Edge free energy of a square-lattice island and its response to growth conditions

The model and the question

The atoms of a one-layer island on the (100) face of a face-centred cubic metal, such as Ni on Ni(100), occupy a square lattice of sites. We label directions by the axes of this surface lattice, so that [10] runs along a close-packed row, and we measure lengths in units of its spacing. Each site is empty or holds one atom. Two atoms on neighbouring sites have the interaction energy w < 0, and we write ε = |w|. The model has no other lateral interaction, and ε does not depend on temperature. We take an assumed attraction ε = 0.2 eV and a growth temperature T = 500 K, and call this the reference state. Since ε is assumed, the numbers below belong to the model metal and are not properties of nickel.

The edge of the island is taken to be long and in thermal equilibrium, with the dense phase of the island coexisting with the dilute phase on the terrace. Let g be the excess free energy of the edge per lattice spacing. Starting from a bare [10] edge in the reference state, in which direction and by how much does g change when

(a) the temperature is raised by 20 %;
(b) the attraction is strengthened by 20 %;
(c) both are raised together by 20 %;
(d) a ligand that binds to the edge is admitted, at a pressure that fills half of its binding sites;
(e) the edge is turned by 10° away from [10]?

We first derive g and its derivatives. Each change is then predicted from these by reasoning, and afterwards calculated in full.

The free energy of a [10] edge

Call a pair of neighbouring sites a link, and call the link broken if one site is occupied and the other empty. On a lattice with periodic boundaries, let N atoms form N_b bonds and leave N_x broken links. Each atom has four links, so 4N = 2N_b + N_x. Measured from the energy of isolated adsorbed atoms, the energy is

E = −εN_b = −2εN + (ε/2)N_x.   (1)

A broken link therefore costs ε/2. At chemical potential μ a configuration has the weight exp{[(μ + 2ε)N − εN_x/2]/kT}, where k is Boltzmann's constant. Exchanging occupied and empty sites leaves N_x unchanged and turns the dense phase into the dilute one, so the two coexist at μ = −2ε. There the weight reduces to exp(−uN_x), with

u = ε/2kT.

In the solid-on-solid description the edge has a single position yᵢ, an integer, in each column i of the lattice. Overhangs, vacancies in the island and atoms on the terrace are excluded. Each column contributes one broken link that faces the terrace. A kink of signed length nᵢ = yᵢ₊₁ − yᵢ contributes |nᵢ| further broken links along its side. With one end of the edge fixed and the other free, the nᵢ are independent, and the partition function of M columns is z to the power M. The factor for one column is a geometric series:

z = exp(−u) Σₙ exp(−u|n|) = exp(−u) [1 + exp(−u)]/[1 − exp(−u)] = exp(−u) coth(u/2),   (2)

where n runs over all integers. The mean of n vanishes by symmetry, so the edge runs along [10] on average. From g = −kT ln z,

g = ε/2 − kT ln coth(ε/4kT).   (3)

The first term is the energy of the straight edge, and the second is the free energy gained by admitting kinks. In the reference state u = 2.32, the two terms have magnitudes 100 meV and 8.49 meV, and g = 91.5 meV.

Relation to the Ising model

Assign the spin σ = +1 to an occupied site and σ = −1 to an empty one. A link with spins σ and σ′ then costs (ε/4)(1 − σσ′). The lattice gas at coexistence, with all configurations allowed, is thus the square-lattice Ising model in zero field with coupling J = ε/4. By Onsager's solution, this model on the infinite lattice orders below a temperature T_c given by sinh(2J/kT_c) = 1, and for T < T_c an interface along a lattice axis has the free energy 2J + kT ln tanh(J/kT) per spacing. Substituting J = ε/4 gives equation (3). For the [10] direction, the solid-on-solid result therefore equals the edge free energy of the unrestricted lattice gas throughout the range T < T_c.

The zero of equation (3) reproduces T_c. Setting z = 1 in equation (2) and writing x = exp(−u) gives x(1 + x) = 1 − x, whose positive root is x = √2 − 1. Then u = ln(1 + √2) and sinh u = 1, which is Onsager's condition because u = 2J/kT. Hence

kT_c = ε/[2 ln(1 + √2)],   (4)

and the model has T_c = 1317 K. Above T_c there are no coexisting phases for an edge to separate, so we use equation (3) below that temperature.

The equality can be checked on an unrestricted Ising strip four spins wide, closed across its width into a ring. Reversing the sign of one coupling in each ring forces an edge to run along the strip. Let Λ₊ and Λ₋ be the largest eigenvalues of the ring-to-ring transfer matrix without and with the reversal. The edge then costs kT ln(Λ₊/Λ₋) per ring. Diagonalisation in the reference state gives 91.52 meV, against 91.51 meV from equation (3).

Response coefficients

Differentiating the logarithm of the sum in equation (2) with respect to u gives the mean kink length per column, m = ⟨|n|⟩, and the variance v of |n|:

m = 1/sinh u,   v = −dm/du = cosh u/sinh²u.   (5)

An edge has on average 1 + m broken links per column. The first derivatives of equation (3) are

∂g/∂ε = (1 + m)/2,   ∂g/∂T = −s,   s = k[ln coth(u/2) + um],   (6)

where s is the edge entropy per spacing. Both terms of s are positive. The second derivatives are

∂²g/∂ε² = −v/4kT,   ∂²g/∂T² = −ku²v/T,   ∂²g/∂ε∂T = uv/2T.   (7)

Since v > 0, g is concave in ε and in T separately, and it lies below its tangent in either variable. Equations (6) thus supply the sign and a first estimate of a change, and equations (7) tell on which side of that estimate the full result lies. In the reference state m = 0.198 and s = 0.657k.

(a) A higher temperature

Reasoning. The entropy is positive, so heating lowers g. The tangent estimate for a rise ΔT = 100 K is Δg ≈ −sΔT = −5.66 meV. Heating also creates kinks and raises s along the way, so the actual fall must be larger than this.

Calculation. At 600 K equation (3) gives g = 84.9 meV, so that Δg = −6.57 meV. The mean kink length per column has grown from 0.198 to 0.295. The fall amounts to 7.2 % of g, less than the fractional rise in temperature, in keeping with the logarithmic sensitivity of the reference state, ∂ln g/∂ln T = −Ts/g = −0.309.

(b) A stronger attraction

Reasoning. Every broken link becomes more expensive by Δε/2, so g rises. Each column has at least one broken link, which makes Δε/2 a lower bound on the rise. If the edge kept its present kinks, the rise would be (1 + m)Δε/2. This tangent estimate is an upper bound, because the edge sheds kinks as they become more costly. For Δε = 40 meV we predict a rise between 20 meV and 24.0 meV. Since g < ε/2, even the lower bound is a larger fraction of g than Δε is of ε.

Calculation. With ε = 0.240 eV, equation (3) gives g = 114.7 meV. The change, Δg = +23.2 meV, lies between the bounds and amounts to 25.3 % of g. The mean kink length per column falls to 0.124. The logarithmic sensitivity of the reference state is ∂ln g/∂ln ε = ε(1 + m)/2g = 1.31.

(c) Both changes together

Reasoning. The distribution of kinks depends on ε and T through their ratio. Multiplying both by a common factor leaves u, m and s unchanged and multiplies g by that factor. Euler's theorem for this homogeneous function reads

g = ε ∂g/∂ε + T ∂g/∂T = (ε/2)(1 + m) − Ts,   (8)

so the two logarithmic sensitivities add up to one. We predict that g rises by 20 %, and that this rise equals the sum of the tangent estimates of (a) and (b), +18.3 meV.

Calculation. Equation (3) gives g = 109.8 meV and Δg = +18.3 meV, as predicted. The separately calculated changes of (a) and (b) add up to +16.6 meV, which is less by 1.7 meV. The sign of this difference follows from the positive mixed derivative in equation (7): a hotter edge has more broken links on which the stronger attraction can act.

(d) A ligand that binds to the edge

Suppose that a ligand released by the precursor is present as an ideal gas at pressure p. We assume that each broken link can bind one ligand molecule, independently of the other links and in equilibrium with the gas, and that the ligand binds nowhere else. A filled link then has the weight λ = p/p½ relative to an empty one, where p½ is the pressure of half filling at the growth temperature. The filled fraction is θ = λ/(1 + λ), and g now denotes the excess free energy at fixed ligand pressure.

Summing over the two states of each broken link multiplies the weight of every metal configuration by 1 + λ for each such link. The weight at coexistence keeps its form, with ε and u replaced by

ε* = ε − 2kT ln(1 + λ),   u* = u − ln(1 + λ).   (9)

This step uses no solid-on-solid restriction, so equation (3) with ε* in place of ε remains the edge free energy of the full lattice gas as long as u* > ln(1 + √2).

Reasoning. The ligand acts as a weakening of the attraction, so g falls. Each broken link gains the free energy kT ln(1 + λ), which for λ = 1 is 29.9 meV. Multiplying by the 1 + m broken links per column gives the tangent estimate Δg ≈ −35.8 meV. The cheaper kinks multiply and offer further binding sites, so by the concavity of g in ε the actual fall must be larger.

Calculation. Equation (9) gives ε* = 140.3 meV, and equation (3) then gives g = 53.0 meV, so that Δg = −38.5 meV. The mean kink length per column rises to m* = 1/sinh u* = 0.408. Differentiating with respect to the ligand pressure gives

∂g/∂ln p = −kT θ(1 + m*).   (10)

This is the Gibbs adsorption equation for the edge, which here holds θ(1 + m*) = 0.704 ligands per spacing. A further rise in pressure lowers g until it vanishes at u* = ln(1 + √2), that is, at

λ_c = (√2 − 1) exp(u) − 1.   (11)

In the model λ_c = 3.22, which corresponds to θ = 0.763. At this pressure the island and the dilute phase cease to be distinct at 500 K, although the bare layer stays below its critical point up to 1317 K.

(e) A turned edge

For this change we work within the solid-on-solid model. An edge at an angle φ to [10] has the mean slope τ = ⟨n⟩ = tan φ. We impose the slope by giving each kink the additional weight exp(ηn), with |η| < u. Summing the two geometric series for positive and negative n gives

Y(η) = Σₙ exp(−u|n| + ηn) = sinh u/(cosh u − cosh η),
τ = d ln Y/dη = sinh η/(cosh u − cosh η).   (12)

For a long edge, the free energy per column at fixed slope is the Legendre transform f = ε/2 + kT(ητ − ln Y), for which df/dτ = kTη. One column spans the length 1/cos φ of the mean edge line, so the free energy per unit length is g(φ) = f cos φ.

Reasoning. Turning to the left and to the right are equivalent, and f is smooth at τ = 0 for T > 0, so the change is of second order in φ. Two effects compete. Forcing an excess of kinks of one sign raises f, while the factor cos φ spreads f over a greater length. For small slopes equation (12) gives η ≈ (cosh u − 1)τ, so that f ≈ g + ½kT(cosh u − 1)τ². With cos φ ≈ 1 − φ²/2 and φ in radians,

Δg ≈ ½[kT(cosh u − 1) − g]φ².   (13)

In the reference state kT(cosh u − 1) = 178 meV, which exceeds g = 91.5 meV. The free energy therefore rises, and for 10° the estimate is +1.32 meV.

Calculation. For |τ| < 1 the second of equations (12) has the solution

η = arsinh[τ cosh u/√(1 − τ²)] − artanh τ.   (14)

With τ = 0.176 this gives η = 0.646, f = 94.1 meV and g(φ) = 92.7 meV, so that Δg = +1.17 meV.

The five responses compared

Each entry is measured from the reference value g = 91.5 meV.

Change | Estimated Δg (meV) | Calculated Δg (meV) | Calculated Δg/g (%)
(a) higher temperature | -5.7 | -6.6 | -7.2
(b) stronger attraction | +24.0 | +23.2 | +25.3
(c) both together | +18.3 | +18.3 | +20.0
(d) ligand at half filling | -35.8 | -38.5 | -42.1
(e) turned edge | +1.3 | +1.2 | +1.3

Of these five changes the ligand has the largest effect and the turning of the edge the smallest. In (a), (b) and (d) the calculated change lies below the tangent estimate, because the edge lowers its free energy by adjusting its kinks to the new conditions. In (c) the distribution of kinks stays the same, and estimate and calculation coincide.

The bare [10] edge with ε = 0.2 eV is compared in the figure, as a function of temperature, with an edge of stronger attraction (ε = 0.240 eV), an edge whose binding sites are kept half filled with ligand (λ = 1) and an edge turned by 10°. Changes (b), (d) and (e) are the vertical distances from the bare curve at 500 K, while (a) and (c) lead from the reference state to the bare and the stronger-attraction curve at 600 K. The ranking of the changes depends on temperature: the effect of the ligand grows on heating and that of turning shrinks, so that at the cold end of the plot turning has the larger effect of the two.

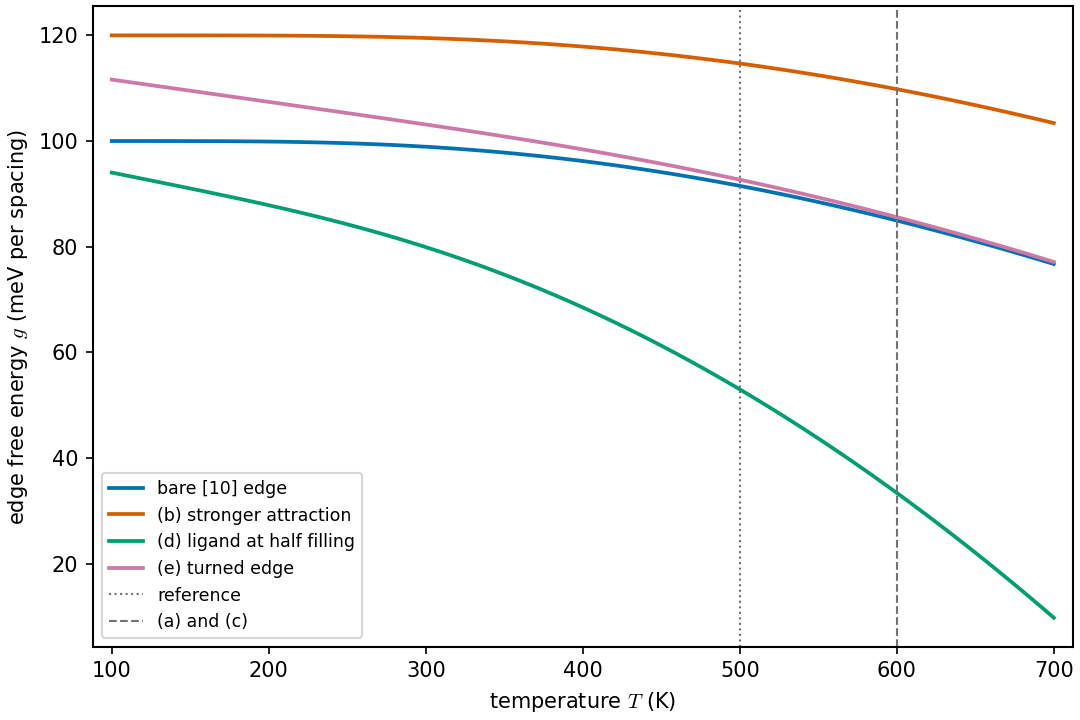

